# How many frequencies for a heat capacity good to 1%?

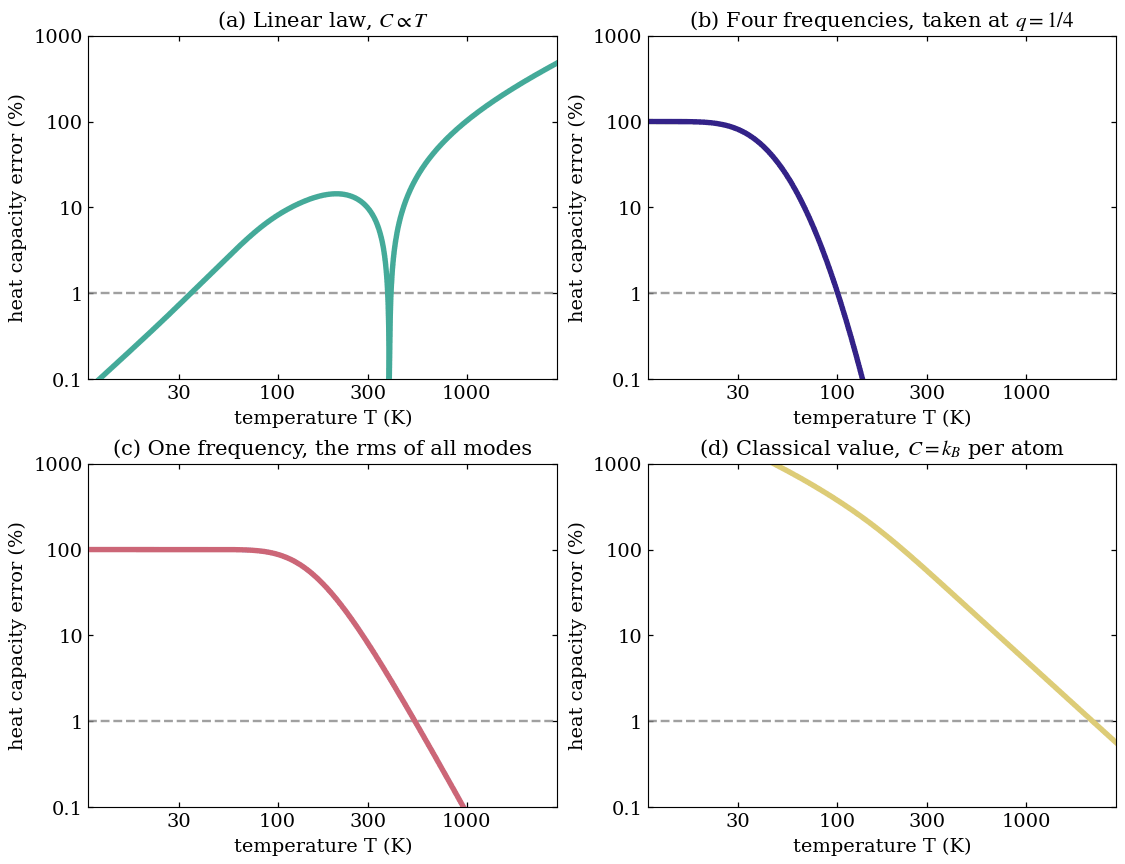

The job: heat capacity $C$ of my model chain (four atoms per cell, harmonic springs, motion along the chain only) for a heating run from 600 to 1000 K. Tolerance 1%, the dashed line. The errors are relative to the sum over all modes of the same chain. I want the cheapest shortcut that passes.

The straight ends of (c) and (d) have different slopes. In (d), going from 10% to 1% takes about a factor of 3 in temperature. In (c), going from 1% to 0.1% takes less than a factor of 2. That looks like $T^{-2}$ against $T^{-4}$.

Possible reason: with $y = hc\tilde\nu/k_BT$ for a mode of wavenumber $\tilde\nu$,

$$\frac{C}{k_B} = 1 - \frac{y^2}{12} + \frac{y^4}{240} - \dots$$

The classical value misses the $y^2$ term. The rms frequency gets that term exactly right, so its first error should come from the spread in $\tilde\nu^4$.

**Quick test.** The rms is 540.4 cm⁻¹. For the mean fourth power I borrow the four frequencies at $q = 1/4$ ($q$ in units of $2\pi/a$, $a$ the cell length): 146.5, 388.7, 635.3 and 769.5 cm⁻¹.

- $\langle\tilde\nu^4\rangle = 1.342\times10^{11}$ cm⁻⁴
- $\tilde\nu_{\rm rms}^4 = 0.853\times10^{11}$ cm⁻⁴
- difference: $0.489\times10^{11}$ cm⁻⁴

With $hc/k_B = 1.4388$ cm K, the error is

$$\frac{0.489\times10^{11}\times 1.4388^4}{240\,T^4} \approx \frac{8.73\times10^{8}\ \text{K}^4}{T^4},$$

which reaches 1% at 544 K. The salmon curve meets the dashed line just to the left of that. Part of this closeness is luck: I dropped the $y^6$ term and set $C = k_B$ in the denominator, and those two omissions pull in opposite directions. The slope and the rough position still support the explanation.

**Choice for 600–1000 K: one frequency, the rms.** It needs only the masses and spring constants, because the mean of $\tilde\nu^2$ comes from the diagonal of the dynamical matrix. No diagonalisation at all.

If the run has to start at 300 K, the salmon curve at that temperature rules this out. Then I take the four frequencies of (b): one diagonalisation, and the dark blue curve has already left the bottom of its panel.

The linear law in (a) also dips below the dashed line inside that wider range, near 390 K. There the straight line merely crosses the true $C(T)$, so it's no use for a run.

**If the tolerance tightens to 0.1%:** the fourth power makes this cheap. The starting temperature for one frequency rises only by $10^{1/4} \approx 1.8$, to roughly 970 K by my estimate. That leaves almost nothing of the present run, so I'd switch to four frequencies there too. For the classical value the factor would be $\sqrt{10} \approx 3.2$, applied to a crossing in (d) that is already far above my range.

The calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
